## Apparent emissivity of grooves in a silicon radiator plate

### Problem

One face of a silicon radiator plate carries 4000 identical rectangular grooves. Each groove has width $w$ = 0.2 mm, depth $d$ = 0.4 mm and length $L$ = 10 mm. It is closed by a floor, two side walls and two end walls, so that its one opening is flat and lies in the plane of the face. Ribs of thickness $t$ = 0.05 mm separate neighbouring grooves in both directions. One repeating cell of the face therefore has the area $A_c=(w+t)(L+t)$.

The plate is at $T$ = 360 K and faces large black surroundings at $T_s$ = 300 K. The face exchanges heat by radiation alone. All silicon surfaces are modelled as opaque, grey and diffuse, with an assumed emissivity $\varepsilon$ = 0.6. Geometrical optics applies. The thermal conductivity of silicon is $k$ = 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated) and is taken as constant.

1. Derive the apparent emissivity $\varepsilon_a$ of a groove opening for isothermal walls of uniform radiosity, and evaluate it.
2. Find the net power radiated by the grooved face, and compare it with that of a flat face of equal area.
3. Find the power for doubled groove depth and its limit for unbounded depth.
4. Check that the ribs are nearly isothermal.

### Solution

**1. The groove opening.** Let $A_o$ be the area of the opening and $A_w$ the total wall area of the groove:

$$A_o=wL,\qquad A_w=wL+2dL+2dw .$$

The view factor $F_{ij}$ is the fraction of the diffuse radiation leaving surface $i$ that reaches surface $j$ directly. Because the opening is flat, all radiation that enters through it strikes a wall, so $F_{ow}=1$. Reciprocity, $A_wF_{wo}=A_oF_{ow}$, then gives

$$F_{wo}=\frac{A_o}{A_w}\equiv r,\qquad F_{ww}=1-r .$$

Write $E_b=\sigma T^4$ and $E_s=\sigma T_s^4$, both in W/m². The radiosity $J$ is the flux leaving a wall, emitted plus reflected. With $J$ uniform, the irradiation averaged over the walls is

$$G=(1-r)J+rE_s .$$

A grey opaque wall reflects the fraction $1-\varepsilon$, so the averaged wall balance reads

$$J=\varepsilon E_b+(1-\varepsilon)\left[(1-r)J+rE_s\right].$$

Collecting the terms in $J$ and subtracting $E_s$ gives

$$J-E_s=\frac{\varepsilon\,(E_b-E_s)}{\varepsilon+r(1-\varepsilon)} .$$

The walls send the power $A_wF_{wo}J=A_oJ$ out through the opening, and the surroundings send $A_oE_s$ in. The net power leaving is $Q_o=A_o(J-E_s)$. Defining $\varepsilon_a$ by $Q_o=\varepsilon_aA_o(E_b-E_s)$, we obtain

$$\boxed{\;\varepsilon_a=\frac{1}{1+\dfrac{A_o}{A_w}\left(\dfrac1\varepsilon-1\right)}\;}$$

Following the reflections gives the same result. Of the radiation that enters, the fraction $\varepsilon$ is absorbed at the first wall. After each reflection, the fraction $1-r$ meets a wall again. The absorbed fraction is

$$\sum_{n=0}^{\infty}\varepsilon\left[(1-\varepsilon)(1-r)\right]^n=\frac{\varepsilon}{\varepsilon+r(1-\varepsilon)}=\varepsilon_a .$$

For the given groove:

- opening area: $A_o$ = 2 mm²
- wall area: $A_w$ = 10.2 mm²
- area ratio: $r=A_o/A_w$ = 0.197
- apparent emissivity: $\varepsilon_a$ = 0.884

The walls emit $\varepsilon A_wE_b$, which is 3.05 times the emission $A_oE_b$ of a black surface filling the opening. This ratio is not an emissivity of the opening, because the fraction $1-r$ of the radiation leaving the walls strikes them again.

For $0<\varepsilon<1$ and $0<r<1$, the formula gives $\varepsilon<\varepsilon_a<1$. The upper bound does not need uniform radiosity. Suppose that the largest local radiosity $J_m$ exceeded $E_b$. The irradiation at that point is a weighted mean of wall radiosities and $E_s$, so it could not exceed $J_m$. The local balance would then give $J_m\le\varepsilon E_b+(1-\varepsilon)J_m$, hence $J_m\le E_b$, a contradiction. Therefore no wall point has a radiosity above $E_b$, and the opening cannot radiate more than a black surface at $T$.

**2. The whole face.** The rib tops lie in the plane of the openings. They exchange radiation with the surroundings alone and keep the emissivity $\varepsilon$. With the open fraction $\phi=A_o/A_c$, the emissivity averaged over the face is

$$\varepsilon_f=\phi\,\varepsilon_a+(1-\phi)\,\varepsilon .$$

The cell area is $A_c$ = 2.51 mm², so $\phi$ = 0.796 and $\varepsilon_f$ = 0.826. The face area is $A_f=N A_c$ = 100 cm², where $N$ is the number of grooves. The difference in black emission is

$$\Delta E=\sigma\left(T^4-T_s^4\right),$$

which equals 493 W/m². The net radiated powers are

- grooved face: $P=\varepsilon_f\,\Delta E\,A_f$ = 4.09 W
- flat face: $P_{\rm flat}=\varepsilon\,\Delta E\,A_f$ = 2.97 W

The grooves raise the power by the factor $\varepsilon_f/\varepsilon$ = 1.38, while the wall area of each groove is 5.08 times its opening area.

**3. Deeper grooves.** Doubling $d$ at fixed $w$, $L$ and $t$ raises the wall area to 18.3 mm². The apparent emissivity becomes 0.932, and the power becomes 4.28 W.

As $d\to\infty$, $r\to0$ and $\varepsilon_a\to1$. The rib tops remain grey, so the power tends to

$$P_\infty=\left[\phi+(1-\phi)\varepsilon\right]\Delta E\,A_f ,$$

which is 4.55 W. Under the isothermal premise, no increase of depth carries the face beyond this value.

Compared with a flat face of equal area, the grooved face radiates more net power at every groove depth above zero, yet it stays below $P_\infty$. The figure shows $P$ against $d$ for fixed $w$ = 0.2 mm, $L$ = 10 mm, $t$ = 0.05 mm and $\varepsilon$ = 0.6, with the plate at 360 K and the surroundings at 300 K. The curve starts at $P_{\rm flat}$ for $d=0$ and flattens as the grooves deepen, so each further increase in depth adds less power.

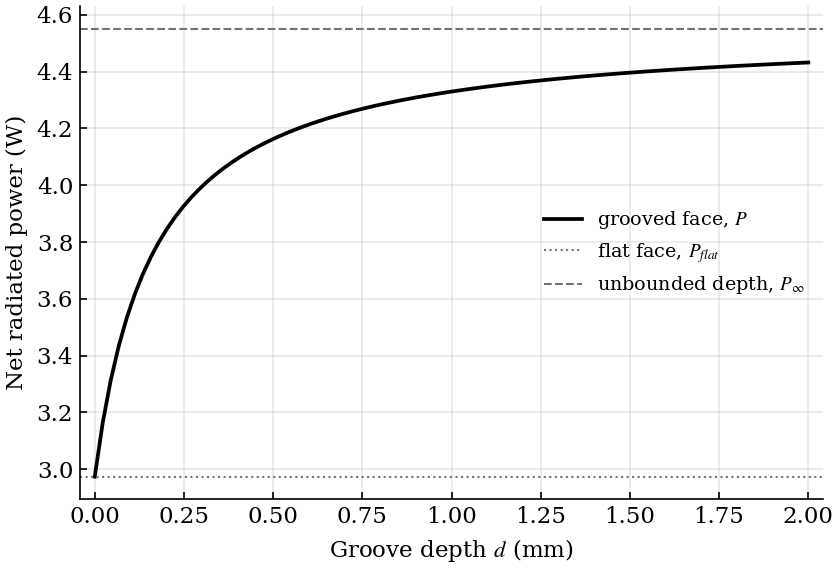

**4. Temperature drop along the ribs.** Since neither $J$ nor $E_s$ exceeds $E_b$, the irradiation nowhere exceeds $E_b$. Every wall element thus has a non-negative net loss $\varepsilon(E_b-G)$ per area, with $G$ now the local irradiation. In the steady state, the heat conducted up the ribs through any level equals the loss from the surfaces above that level. It is therefore at most the total loss of the cell, which is at most $A_c\,\Delta E$.

This heat crosses the rib section $A_c-A_o=(1-\phi)A_c$. Fourier's law, averaged over the section and integrated over the depth, bounds the drop from root to tip:

$$\Delta T_{\rm rib}\le\frac{\Delta E\,d}{k(1-\phi)} .$$

The units are (W/m²)(m)/(W/(m K)) = K, and the bound is 0.00744 K. This is less than one thousandth of $T-T_s$ = 60 K, so the isothermal premise is consistent with the calculated heat flow at the original depth.

**Result.** In this model, the groove openings have an apparent emissivity of 0.884, and the grooved face radiates a net 4.09 W.